\section*{Response of the acid-generator excitation yield}

\textbf{Question.} A beam electron of energy $E_0=500$ eV stops in a phenolic film containing a triazine acid generator. Let $Y$ be the mean number of triazine molecules excited by this electron and all its secondaries. Find the sign and size of the change in $Y$ when one alters, in turn, the triazine threshold, the onset of electronic loss in the host, the stopping power, the beam energy, the spectrum of the secondaries and the triazine concentration.

\subsection*{From track length to yield}

\textbf{Student:} The film receives the same energy in most of these cases. Why should the yield change at all?

\textbf{Lecturer:} Because the number of excitations is set by how far electrons travel at each energy. We take four premises. First, slowing down is continuous: an electron of kinetic energy $E$ loses energy along its path $s$ at the rate $dE/ds=-S(E)$, where the stopping power $S>0$ includes the energy handed to secondaries. Second, the film is uniform and no electron leaves it. Third, the triazine molecules are placed at random with number density $c$, are not depleted, and have an excitation cross section $\sigma(E)$ that vanishes below a threshold $E_{\rm th}$. Fourth, they are dilute: we work to first order in $c$, so that $S$ and the production of secondaries are those of the host.

An electron then travels a length $dE/S(E)$ while losing $dE$, and it makes $c\sigma(E)$ excitations per unit length. One that starts at energy $E$ has the direct yield
\begin{equation}
Y_d(E)=c\int_{E_{\rm th}}^{E}\frac{\sigma(E')}{S(E')}\,dE' ,
\label{eq:direct}
\end{equation}
with $Y_d=0$ for $E\le E_{\rm th}$.

\textbf{Student:} And the secondaries? Their energy is already in the stopping power of the primary. Would adding them not count it twice?

\textbf{Lecturer:} We are adding path lengths, and each electron has its own path. Let $q(E)\,dE$ be the number of secondaries of all generations born in $dE$, per beam electron. Each contributes Eq.~\eqref{eq:direct} at its birth energy:
\begin{equation}
Y=Y_d(E_0)+Y_s,\qquad Y_s=\int_0^{E_0}q(E')\,Y_d(E')\,dE' .
\label{eq:sum}
\end{equation}
An electron born at $E'$ passes through every $E<E'$, so exchanging the order of integration gives
\begin{equation}
Y=c\int_{E_{\rm th}}^{E_0}\sigma(E)\,y(E)\,dE,\qquad y=\frac{\Phi}{S},\qquad \Phi(E)=1+\int_E^{E_0}q(E')\,dE' .
\label{eq:main}
\end{equation}
Here $\Phi(E)$ counts the electrons that slow down through $E$. The degradation spectrum $y(E)$ is their total path length per unit energy. Each change in the question acts on $c\sigma$, on $\Phi$, on $S$ or on a limit of this integral.

\subsection*{The reference film}

\textbf{Student:} Can I get sizes from that without knowing the three functions?

\textbf{Lecturer:} For sizes we need a model. Its functions and parameters are all assumed, and the numbers that follow belong to this model of triazine in a phenolic host. The host has a constant vibrational loss $S_v$ and an electronic loss $S_e$ that vanishes below an onset $E_g$:
\begin{equation}
S=S_v+S_e,\qquad S_e=\frac{2S_p z}{1+z^2},\qquad z=\frac{E-E_g}{E_p}\ge0 .
\label{eq:stop}
\end{equation}
We assume $S_v=0.05$ eV/nm, a peak electronic loss $S_p=40$ eV/nm, $E_g=6$ eV and $E_p=100$ eV. For the triazine we assume
\begin{equation}
\sigma(E)=\frac{\sigma_0}{1+E/E_s}\qquad(E\ge E_{\rm th}),
\label{eq:sigma}
\end{equation}
with $\sigma_0=0.02$ nm$^2$, $E_s=50$ eV, $E_{\rm th}=4$ eV and $c=0.1$ nm$^{-3}$. The source is $q=Nf$, with $N=E_0/w$ secondaries. Their normalised spectrum $f$ and the fraction $F$ born above $E$ are
\begin{equation}
f(E)=\frac{b\,(E_m+b)}{E_m(E+b)^2},\qquad F(E)=\int_E^{E_m}f\,dE'=\frac{b\,(E_m-E)}{E_m(E+b)}
\label{eq:source}
\end{equation}
for $0\le E\le E_m<E_0$, and both vanish above $E_m$. Thus $\Phi=1+NF$. We assume $w=25$ eV, $b=8$ eV and $E_m=100$ eV, which gives $N=20$. In each change, every parameter not named keeps its value, including those of the source.

Call the interval from $E_{\rm th}$ to $E_g$ the window. In it an electron can excite triazine but has no electronic loss to the host. There $S=S_v$, and Eq.~\eqref{eq:direct} integrates to
\begin{equation}
\tau(E)\equiv Y_d(E)=\frac{c\sigma_0E_s}{S_v}\ln\frac{E_s+E}{E_s+E_{\rm th}},\qquad E_{\rm th}\le E\le E_g .
\label{eq:tau}
\end{equation}
One full crossing yields $\tau_g=\tau(E_g)=0.0727$ excitations.

\textbf{Student:} The window is 2.0 eV wide, out of 500 eV. Why single it out?

\textbf{Lecturer:} Measure it in path length. The primary travels $\int_{E_g}^{E_0}dE/S=26.4$ nm on its way down to $E_g$, and a longer distance, 40 nm, across the window. Moreover, $\Phi(E_g)=11.7$ electrons enter the window from above. Numerical integration of Eq.~\eqref{eq:main} gives
\begin{equation}
Y=1.06,\qquad Y_d(E_0)=0.0923,\qquad Y_s=0.967 .
\end{equation}
The part of the integral that lies in the window is $Y_w=0.926$, or 87.4\% of the total. Most excitations are thus made by secondaries, and most are made in the window.

For the predictions, write $k(E)=c\sigma(E)\Phi(E)$, so that the integrand is $k/S$. Above threshold $\sigma$ falls with energy and $\Phi$ does not rise, so $k$ is a decreasing function.

\subsection*{A lower triazine threshold}

\textbf{Student:} Lower $E_{\rm th}$ by $\Delta=1$ eV, with Eq.~\eqref{eq:sigma} continued down to the new threshold. The range of integration grows by 0.20\%. Should the yield not grow by about as much?

\textbf{Lecturer:} The new strip is added where the integrand is largest. In the dilute limit $y$ is independent of the threshold, so differentiating with respect to the lower limit gives
\begin{equation}
\frac{\partial Y}{\partial E_{\rm th}}=-c\sigma(E_{\rm th})\,y(E_{\rm th})=-\frac{k(E_{\rm th})}{S_v} .
\label{eq:threshold}
\end{equation}
The magnitude is 0.511 excitations per eV. Since $k$ is larger still throughout the new strip, we predict a gain of more than $\Delta\,k(E_{\rm th})/S_v$, that is, more than 48.2\%. The integral gives $Y=1.60$, a gain of 50.9\%.

In the other direction, raising the threshold to $E_g$ closes the window. That removes $Y_w$ and leaves 12.6\% of the reference yield.

\subsection*{A higher onset of electronic loss}

\textbf{Student:} Then is the width of the window what counts? If I raise $E_g$ by the same $\Delta$, do I get the same gain? The shift also raises $S_e$ beyond its peak, so even the sign is not plain to me.

\textbf{Lecturer:} Above the onset, Eq.~\eqref{eq:stop} is a fixed function $\tilde S(x)$ of $x=E-E_g$. Use $x$ as the variable there:
\begin{equation}
Y=\frac1{S_v}\int_{E_{\rm th}}^{E_g}k(E)\,dE+\int_0^{E_0-E_g}\frac{k(E_g+x)}{\tilde S(x)}\,dx .
\end{equation}
With $k'=dk/dE$, differentiation gives
\begin{equation}
\frac{\partial Y}{\partial E_g}=\frac{k(E_g)}{S_v}-\frac{k(E_0)}{S(E_0)}+\int_{E_g}^{E_0}\frac{k'}{S}\,dE .
\label{eq:onset}
\end{equation}
The last two terms are negative, so the slope is less than $k(E_g)/S_v$. For its sign, insert $k(E_g)=k(E_0)-\int_{E_g}^{E_0}k'\,dE$:
\begin{equation}
\frac{\partial Y}{\partial E_g}=k(E_0)\left[\frac1{S_v}-\frac1{S(E_0)}\right]+\int_{E_g}^{E_0}(-k')\left[\frac1{S_v}-\frac1S\right]dE .
\end{equation}
Both terms are positive, because $S>S_v$ above the onset. We therefore predict a gain, but one below $\Delta\,k(E_g)/S_v$, which is 39.6\% of $Y$. The integral gives $Y=1.45$, a gain of 36.9\%.

The same widening buys less at the top of the window than at the bottom, because fewer electrons pass through the upper strip and the cross section is smaller there.

\subsection*{A larger stopping power}

\textbf{Student:} Electronic loss takes 98.5\% of the energy of the primary, as $\int S_e\,dE/S$ shows. Surely doubling $S_p$ costs more yield than doubling $S_v$?

\textbf{Lecturer:} The relevant average is taken over excitations. Let $r(E)=S_v/S$ be the vibrational share of the stopping power, and let $p$ be its mean with the integrand of Eq.~\eqref{eq:main} as weight:
\begin{equation}
p=\frac1Y\int_{E_{\rm th}}^{E_0}r\,\frac{k}{S}\,dE=0.898 .
\end{equation}
Since $S_v\,\partial(1/S)/\partial S_v=-r/S$ and $S_p\,\partial(1/S)/\partial S_p=-(1-r)/S$,
\begin{equation}
\frac{\partial\ln Y}{\partial\ln S_v}=-p,\qquad \frac{\partial\ln Y}{\partial\ln S_p}=-(1-p).
\label{eq:slopes}
\end{equation}
Both changes lower the yield, and the vibrational loss has the larger effect.

\textbf{Student:} Those are slopes. How do they predict a doubling?

\textbf{Lecturer:} Doubling $S_v$ multiplies the integrand by $1/(1+r)$. On $0\le r\le1$ this function is convex, so it lies above its tangent at $r=p$ and below its chord $1-r/2$. Averaging both inequalities gives the first pair of bounds below. For $S_p$, replace $r$ by $1-r$ and $p$ by $1-p$ to get the second:
\begin{equation}
\frac1{1+p}\le\frac{Y(2S_v)}{Y}\le1-\frac p2,\qquad \frac1{2-p}\le\frac{Y(2S_p)}{Y}\le\frac{1+p}2 .
\end{equation}
For doubled $S_v$ we predict a factor between 0.527 and 0.551, and the integral gives 0.547. For doubled $S_p$ we predict a factor between 0.907 and 0.949, and the integral gives 0.945.

At which energies does each doubling lose its yield? The plot shows the integral of Eq.~\eqref{eq:main} taken from $E_{\rm th}=4$ eV up to an energy $E$, for the reference film and for each doubling, with $E_0=500$ eV and all other parameters fixed. Every curve makes most of its rise in the window below $E_g=6$ eV, where doubling $S_v$ halves the yield and doubling $S_p$ changes nothing, so the totals end at 0.579 and 1.00, respectively, against the reference value 1.06.

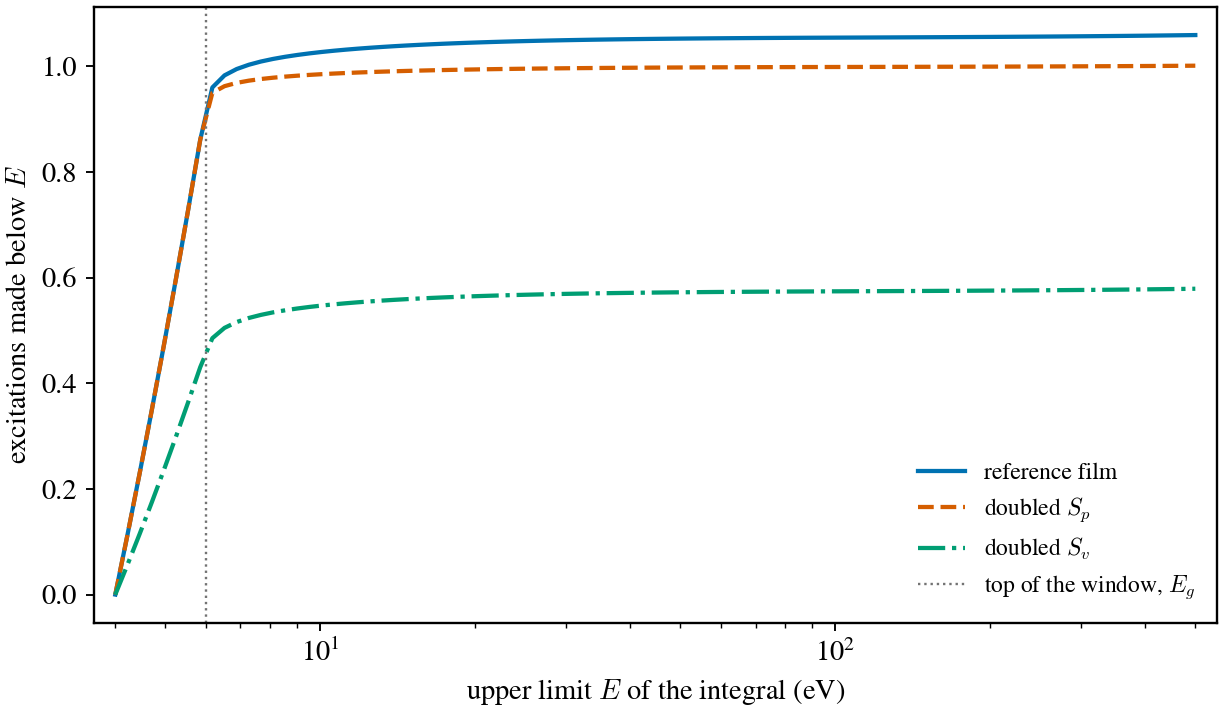

\textbf{Student:} What if I compress the film? There are then more triazine molecules per volume, but the tracks are shorter.

\textbf{Lecturer:} Let $c$, $S_v$ and $S_p$ all scale with density by a factor $\lambda$, at a fixed source. Then $y$ is divided by $\lambda$ and $c\sigma$ is multiplied by $\lambda$, so $Y$ is unchanged. In terms of slopes, the two in Eq.~\eqref{eq:slopes} add to $-1$ and cancel $\partial\ln Y/\partial\ln c=1$.

\subsection*{A higher beam energy}

\textbf{Student:} At twice the beam energy the primary starts with a smaller cross section. Could the yield fall?

\textbf{Lecturer:} It cannot, because the faster electron later passes through every energy that the slower one had. At fixed $w$ and $f$, the secondary yield $Y_s$ is proportional to $N$ and hence to $E_0$. Equation~\eqref{eq:sum} then gives a positive slope:
\begin{equation}
\frac{\partial Y}{\partial E_0}=\frac{c\sigma(E_0)}{S(E_0)}+\frac{Y_s}{E_0} .
\end{equation}

\textbf{Student:} But I have paid for more energy. Does the yield per unit energy rise?

\textbf{Lecturer:} The secondaries drop out of that comparison, since $Y_s/E_0$ is constant:
\begin{equation}
\frac{\partial}{\partial E_0}\frac{Y}{E_0}=\frac1{E_0}\left[\frac{c\sigma(E_0)}{S(E_0)}-\frac{Y_d(E_0)}{E_0}\right].
\end{equation}
The bracket compares the direct yield of the last bit of energy added, 0.0116 per keV, with the average direct yield, 0.185 per keV. It is negative: the primary crosses the window once whatever its starting energy, and that crossing supplies 78.8\% of its direct yield. So we expect $Y$ to rise by a factor a little below 2. Equation~\eqref{eq:sum} gives
\begin{equation}
\frac{Y(2E_0)}{Y(E_0)}=2-\frac1{Y(E_0)}\left[Y_d(E_0)-c\int_{E_0}^{2E_0}\frac{\sigma}{S}\,dE\right]=1.92 .
\end{equation}
The yield per unit energy falls from 2.12 to 2.03 per keV.

\subsection*{Harder secondaries}

\textbf{Student:} Now double $b$, which moves birth energies upward. If the window is where the work is done, does moving secondaries out of it not lower the yield?

\textbf{Lecturer:} A secondary born above the window crosses all of it, whereas one born inside crosses a part and one born below threshold contributes nothing. The quantity that enters Eq.~\eqref{eq:main} is the fraction $F$ born above each energy. By Eq.~\eqref{eq:source}, doubling $b$ multiplies it by
\begin{equation}
\rho(E)=\frac{2(E+b)}{E+2b},
\end{equation}
which exceeds 1 for $E>0$ and increases with $E$. At fixed $N$, therefore, $Y_s$ grows by at least the factor $\rho(E_{\rm th})=1.20$, and $Y$ grows by at least 18.3\%. The integral gives $Y=1.30$, a gain of 22.7\%.

\textbf{Student:} You have given the secondaries more energy in total. Does the gain survive if their summed birth energy is held fixed?

\textbf{Lecturer:} Integration by parts gives the mean birth energy,
\begin{equation}
\bar E=\int_0^{E_m}F\,dE=b\left[\left(1+\frac b{E_m}\right)\ln\left(1+\frac{E_m}b\right)-1\right].
\end{equation}
It rises from 14.5 eV to 20.8 eV, by a factor $\mu=1.43$. To hold $N\bar E$ fixed we divide $N$ by $\mu$, so $NF$ is multiplied by $\rho(E)/\mu$. This factor is below 1 up to the energy at which $\rho=\mu$,
\begin{equation}
E_\times=\frac{2b\,(\mu-1)}{2-\mu}=12.2\ \mathrm{eV},
\end{equation}
where $b$ is the reference value. Since $E_\times>E_g$, fewer electrons pass through every energy in the window. The window holds most of the yield, so we now expect a loss. The integral gives $Y=0.934$, a loss of 11.8\%. The sign of the response to a harder spectrum thus depends on whether the number or the summed energy of the secondaries is held fixed.

\subsection*{More triazine}

\textbf{Student:} Equation~\eqref{eq:main} says that doubling $c$ doubles $Y$. But an electron pays for each excitation. Can it go on across the window as if nothing had happened?

\textbf{Lecturer:} That effect is of second order in $c$, and we can include it in the window. Let each excitation there cost the electron $E_{\rm th}$ in a single step. Keep the host loss continuous, keep the source, and keep the dilute treatment above $E_g$. Because $E_g<2E_{\rm th}$, one excitation takes an electron from the window to below threshold, so it can make at most one there.

The probability $P$ that it has made none obeys $dP/ds=-c\sigma P$. For an electron starting at $E$ in the window, $P$ has fallen to $e^{-\tau(E)}$ on reaching threshold, with $\tau$ from Eq.~\eqref{eq:tau}. Its yield is therefore $1-e^{-\tau(E)}$. Adding the excitations above the window, those of electrons that enter it and those of electrons born in it, we obtain
\begin{equation}
Y^*=(Y-Y_w)+\Phi(E_g)\left(1-e^{-\tau_g}\right)+\int_{E_{\rm th}}^{E_g}q(E)\left(1-e^{-\tau(E)}\right)dE .
\label{eq:single}
\end{equation}
Replacing $1-e^{-\tau}$ by $\tau$ restores $Y$. Since $\tau-\tau^2/2\le1-e^{-\tau}\le\tau$ and $\tau\le\tau_g$, the yield $Y^*$ lies below $Y$ by at most the fraction $\tau_g/2$, or 3.64\%. The integral gives $Y^*=1.03$, which is 3.02\% below $Y$.

\textbf{Student:} And with twice the triazine?

\textbf{Lecturer:} The first term of Eq.~\eqref{eq:single} doubles, and so does every $\tau$. From
\begin{equation}
1-e^{-2\tau}=\left(1-e^{-\tau}\right)\left(1+e^{-\tau}\right),
\end{equation}
each contribution from the window grows by $1+e^{-\tau}$. We predict a total factor between $1+e^{-\tau_g}=1.93$ and 2. The integral gives $Y^*=1.99$, a factor of 1.94. The shortfall from 2 arises because the added molecules compete for electrons that can each excite one molecule in the window.